# Thermal delay just above the static threshold

A cell that heats itself, has a constant thermal resistance and has a conductance that grows exponentially with its temperature rise has a largest voltage at which it can hold a steady temperature. For a voltage step to a value $V$ slightly above this threshold $V_{\rm th}$, the time to thermal runaway is, to leading order in the overvoltage,

$$
t_d\simeq\frac{\pi\tau}{\sqrt{V/V_{\rm th}-1}},\qquad \tau=R_{\rm th}C_{\rm th}.
$$

The derivation below also yields the next term, a constant multiple of $\tau$.

## 1. Premises and conventions

The cell is a segment of a GeTe nanowire, represented by the following model.

1. One temperature $T(t)$ describes the segment. Its heat capacity $C_{\rm th}$ and its thermal resistance $R_{\rm th}$ to surroundings at fixed temperature $T_0$ are constants.
2. At fixed temperature the segment is ohmic. Its conductance grows exponentially with the temperature rise,
$$
G(T)=G_0\,e^{(T-T_0)/T_s},
$$
with constants $G_0>0$ and $T_s>0$.
3. The voltage across the segment is zero for $t<0$ and has the constant value $V>0$ for $t>0$. There is no series resistance, and $T(0)=T_0$.
4. No phase change occurs, and no latent heat is exchanged, before runaway.

The delay $t_d$ is the time at which the model temperature diverges. Section 6 treats a delay defined by a finite temperature instead. The relative overvoltage is written

$$
v=\frac{V}{V_{\rm th}}-1 .
$$

The symbol $\ln$ denotes the natural logarithm, and $e$ its base.

## 2. Heat balance and static threshold

The stored heat changes at the rate of Joule heating minus heat loss:

$$
C_{\rm th}\frac{dT}{dt}=G_0V^2e^{(T-T_0)/T_s}-\frac{T-T_0}{R_{\rm th}} .
$$

Define the dimensionless temperature rise and heating strength by

$$
\theta=\frac{T-T_0}{T_s},\qquad \delta=\frac{R_{\rm th}G_0V^2}{T_s}.
$$

Multiplying the heat balance by $R_{\rm th}/T_s$ gives

$$
\tau\frac{d\theta}{dt}=\delta e^{\theta}-\theta,\qquad \theta(0)=0. \tag{1}
$$

A steady state requires $\delta=\theta e^{-\theta}$. The derivative of the right-hand side is $(1-\theta)e^{-\theta}$, so this function rises for $\theta<1$, falls for $\theta>1$ and has its maximum $1/e$ at $\theta=1$. Three cases follow.

- For $0<\delta<1/e$ there are two steady states, one on each side of $\theta=1$. The heating rate in (1) is positive between $\theta=0$ and the lower state, so the temperature rises towards the lower state and does not pass it.
- For $\delta=1/e$ the two states merge at $\theta=1$. The temperature approaches this value without passing it.
- For $\delta>1/e$ there is no steady state. The right-hand side of (1) is positive for every $\theta\ge0$, and the temperature rises without bound.

The static threshold is therefore $\delta=1/e$, or

$$
V_{\rm th}^2=\frac{T_s}{e\,R_{\rm th}G_0}.
$$

Since $\delta$ is proportional to $V^2$,

$$
\delta=\frac1e\left(\frac{V}{V_{\rm th}}\right)^2=\frac{(1+v)^2}{e}. \tag{2}
$$

## 3. The delay as an integral

For $v>0$ the rate in (1) is positive, so time can be expressed as a function of temperature. Separating variables gives

$$
\frac{t_d}{\tau}=\int_0^\infty\frac{d\theta}{\delta e^\theta-\theta}. \tag{3}
$$

The integral converges: the denominator has a positive minimum and grows as $\delta e^\theta$ at large $\theta$. Runaway thus takes a finite time.

A shift of variable isolates the distance from threshold. Set

$$
\lambda=2\ln\frac{V}{V_{\rm th}}=2\ln(1+v),\qquad w=\theta-1+\lambda .
$$

By (2), $\delta=e^{\lambda-1}$. Hence $\delta e^\theta=e^{\lambda-1+\theta}=e^w$, while $\theta=w+1-\lambda$. The denominator becomes

$$
\delta e^\theta-\theta=\lambda+g(w),\qquad g(w)=e^w-1-w,
$$

and the delay is

$$
\frac{t_d}{\tau}=J(\lambda)=\int_{\lambda-1}^{\infty}\frac{dw}{\lambda+g(w)}. \tag{4}
$$

No approximation has been made between (1) and (4). Since $g'(w)=e^w-1$ is negative for $w<0$ and positive for $w>0$, the function $g$ has its minimum $g(0)=0$ at $w=0$. For $\lambda<1$ the path of integration contains this point, and there the rate $d\theta/dt$ falls to its minimum, $\lambda/\tau$. This minimum vanishes at threshold and causes the slowing.

## 4. Small-overvoltage expansion

Near $w=0$, $g(w)=w^2/2+w^3/6+\cdots$. The quadratic term gives the leading delay. To control the rest, take $0<\lambda\le1/2$ and split (4) as

$$
\begin{aligned}
J(\lambda)={}&\int_0^1\left[\frac1{\lambda+g(w)}+\frac1{\lambda+g(-w)}\right]dw\\
&+\int_1^\infty\frac{dw}{\lambda+g(w)}-\int_{-1}^{\lambda-1}\frac{dw}{\lambda+g(w)}. 
\end{aligned}\tag{5}
$$

The first integral covers $-1<w<1$, and the last removes the part below the starting point $w=\lambda-1$.

**The last integral.** Its interval has length $\lambda$. Because $g$ decreases for negative $w$, the integrand is at most $1/g(-1/2)$ there. The integral is therefore $O(\lambda)$ and tends to zero.

**The middle integral.** Its integrand is bounded by $1/g(w)$, which is integrable from 1 to infinity. By dominated convergence it tends to $\int_1^\infty dw/g(w)$.

**The first integral.** Subtract and add the quadratic approximation. The added part is

$$
\int_{-1}^{1}\frac{dw}{\lambda+w^2/2}
=2\sqrt{\frac2\lambda}\,\arctan\frac1{\sqrt{2\lambda}} .
$$

For positive $x$, $\arctan(1/x)=\pi/2-\arctan x$. Therefore

$$
\int_{-1}^{1}\frac{dw}{\lambda+w^2/2}
=\pi\sqrt{\frac2\lambda}-2\sqrt{\frac2\lambda}\arctan\sqrt{2\lambda}
=\pi\sqrt{\frac2\lambda}-4+O(\lambda), \tag{6}
$$

where the last step uses $\arctan x=x+O(x^3)$.

It remains to treat the difference

$$
E(w,\lambda)=\frac1{\lambda+g(w)}+\frac1{\lambda+g(-w)}-\frac2{\lambda+w^2/2},\qquad 0<w\le1 .
$$

Write $A=\lambda+w^2/2$ and $d_\pm=g(\pm w)-w^2/2$. For each sign,

$$
\frac1{A+d_\pm}-\frac1A=-\frac{d_\pm}{A^2}+\frac{d_\pm^2}{A^2(A+d_\pm)},
$$

as follows by placing the right-hand side over a common denominator. Adding the two signs gives

$$
E=-\frac{d_++d_-}{A^2}+\frac{d_+^2}{A^2(A+d_+)}+\frac{d_-^2}{A^2(A+d_-)} .
$$

Three estimates bound this expression independently of $\lambda$.

- In $d_++d_-$ the odd powers cancel, leaving $2(\cosh w-1-w^2/2)$. Every term of its power series has order $w^4$ or higher, so for $w\le1$ it is at most $2(\cosh1-3/2)\,w^4$.
- The series of $d_\pm$ starts at order $w^3$, so $|d_\pm|\le(e-5/2)\,w^3$ for $w\le1$.
- Taylor's theorem with a non-negative fourth-order remainder gives $g(-w)\ge w^2/2-w^3/6\ge w^2/3$ for $0\le w\le1$. The power series of $g(w)$ gives $g(w)\ge w^2/2$. Hence $A+d_\pm\ge w^2/3$, and also $A^2\ge w^4/4$.

Together these yield

$$
|E(w,\lambda)|\le 8\left(\cosh1-\frac32\right)+24\left(e-\frac52\right)^2 .
$$

Dominated convergence therefore allows $\lambda\to0$ inside the integral of $E$:

$$
\int_0^1E(w,\lambda)\,dw\longrightarrow
\int_0^1\left[\frac1{g(w)}+\frac1{g(-w)}-\frac4{w^2}\right]dw .
$$

The bracket has the finite limit $1/9$ at $w=0$. Indeed,

$$
\frac1{g(w)}=\frac2{w^2}\left(1-\frac w3+\frac{w^2}{36}+O(w^3)\right),
$$

and on addition of the expression for $-w$ the odd term cancels.

Collecting the parts of (5) gives

$$
J(\lambda)=\pi\sqrt{\frac2\lambda}+C+o(1),\qquad \lambda\to0^+, \tag{7}
$$

with the constant

$$
C=-4+\int_0^1\left[\frac1{g(w)}+\frac1{g(-w)}-\frac4{w^2}\right]dw+\int_1^\infty\frac{dw}{g(w)} . \tag{8}
$$

Numerical integration gives $C$ = −3.110.

## 5. Result in terms of voltage

From $\lambda=2\ln(1+v)$ and $\ln(1+v)=v+O(v^2)$,

$$
\pi\sqrt{\frac2\lambda}=\frac{\pi}{\sqrt{\ln(1+v)}}=\frac{\pi}{\sqrt v}+O(\sqrt v).
$$

The correction vanishes as $v\to0$. Equation (7) then gives

$$
\boxed{\;t_d=\tau\left[\frac{\pi}{\sqrt{V/V_{\rm th}-1}}+C+o(1)\right],\qquad V\to V_{\rm th}^+\;} \tag{9}
$$

The first term is the leading-order law. At fixed $V/V_{\rm th}$, it depends on $R_{\rm th}$ and $C_{\rm th}$ through their product. The parameters $G_0$ and $T_s$ enter through $V_{\rm th}$.

## 6. Consequences

**Where the time is spent.** In the window $|w|\le\sqrt{2\lambda}$, $g(w)=(w^2/2)[1+O(\sqrt\lambda)]$. The time spent there is, to leading order,

$$
\tau\int_{-\sqrt{2\lambda}}^{\sqrt{2\lambda}}\frac{dw}{\lambda+w^2/2}
=2\tau\sqrt{\frac2\lambda}\arctan1=\frac{\pi\tau}{2}\sqrt{\frac2\lambda}.
$$

This is half of the leading delay. In temperature, the window has full width $2\sqrt{2\lambda}\,T_s\simeq4\sqrt v\,T_s$, centred on the rise $(1-\lambda)T_s$. As the threshold is approached, half of the leading delay is spent in an ever narrower temperature interval.

**A finite switching temperature.** Suppose switching is declared when $\theta$ reaches a fixed value $\theta_f>1$. The time removed from $t_d$ is

$$
\tau\int_{\theta_f-1+\lambda}^\infty\frac{dw}{\lambda+g(w)}
\le\tau\int_{\theta_f-1}^\infty\frac{dw}{g(w)} .
$$

The bound is finite and does not depend on $\lambda$. The choice of $\theta_f$ therefore alters the constant term in (9) and leaves the leading term unchanged.

**A pulse of finite length.** By (3), $t_d$ decreases when $\delta$, and hence $V$, increases. A rectangular pulse of length $t_p$ produces runaway within its duration if $t_d\le t_p$. For $t_p/\tau\to\infty$, inversion of the leading law gives the smallest sufficient overvoltage,

$$
v_{\min}\simeq\left(\frac{\pi\tau}{t_p}\right)^2 .
$$

Doubling the pulse length reduces this overvoltage by a factor of 4.

**The role of the ohmic premise.** Replace the heating power by one proportional to $V^m e^{(T-T_0)/T_s}$, with constant $m>0$. Then $\delta=(1+v)^m/e$ and $\lambda=m\ln(1+v)$, while (4) and (7) keep their form. The leading delay becomes

$$
t_d\simeq\pi\tau\sqrt{\frac{2}{m\,v}} .
$$

The coefficient $\pi$ in (9) thus belongs to $m=2$, the ohmic case of premise 2.

## 7. Numerical illustration

Consider the GeTe nanowire model with given thermal time $\tau$ = 30 ns and given overvoltage $v$ = 2 percent. The leading-order law gives

$$
t_d\simeq\frac{\pi\tau}{\sqrt v},
$$

which equals 666 ns, or 22.2 thermal times.

Including the constant $C$ gives 573 ns. Direct numerical integration of (4) at the same overvoltage gives 573 ns. Relative to this integral, the leading term is too large by 16 percent, and the two-term result differs by 0.025 percent. For this model cell, the delay to runaway is therefore 573 ns, with 666 ns as its leading-order estimate.

The plot below shows the delay against the relative overvoltage at fixed $\tau$ = 30 ns, from the full integral (4), the leading term alone and the two-term result. The leading term lies above the integral, by a proportion that shrinks towards threshold, where the two-term curve merges with the integral.

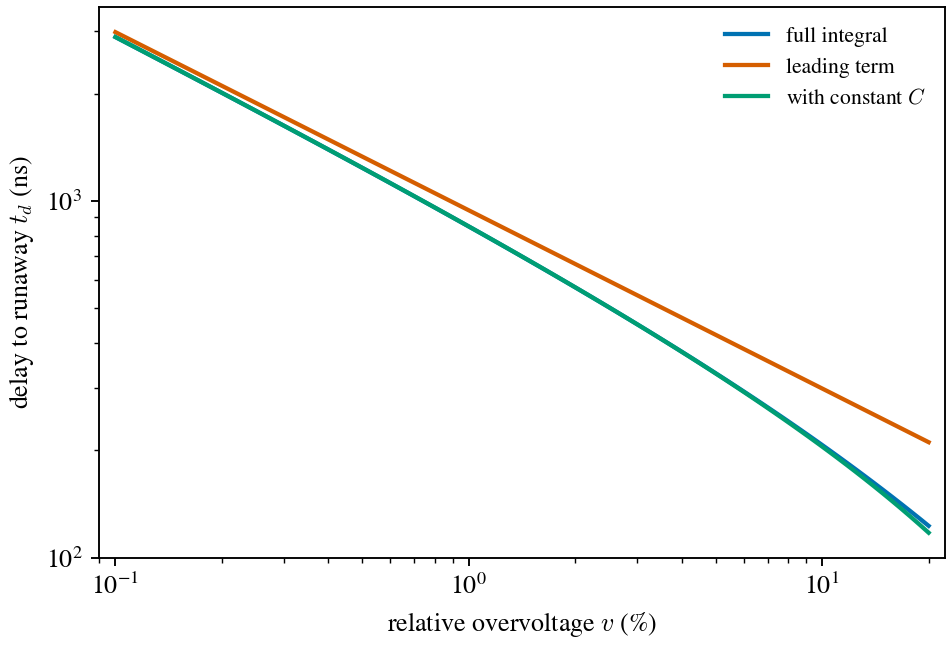

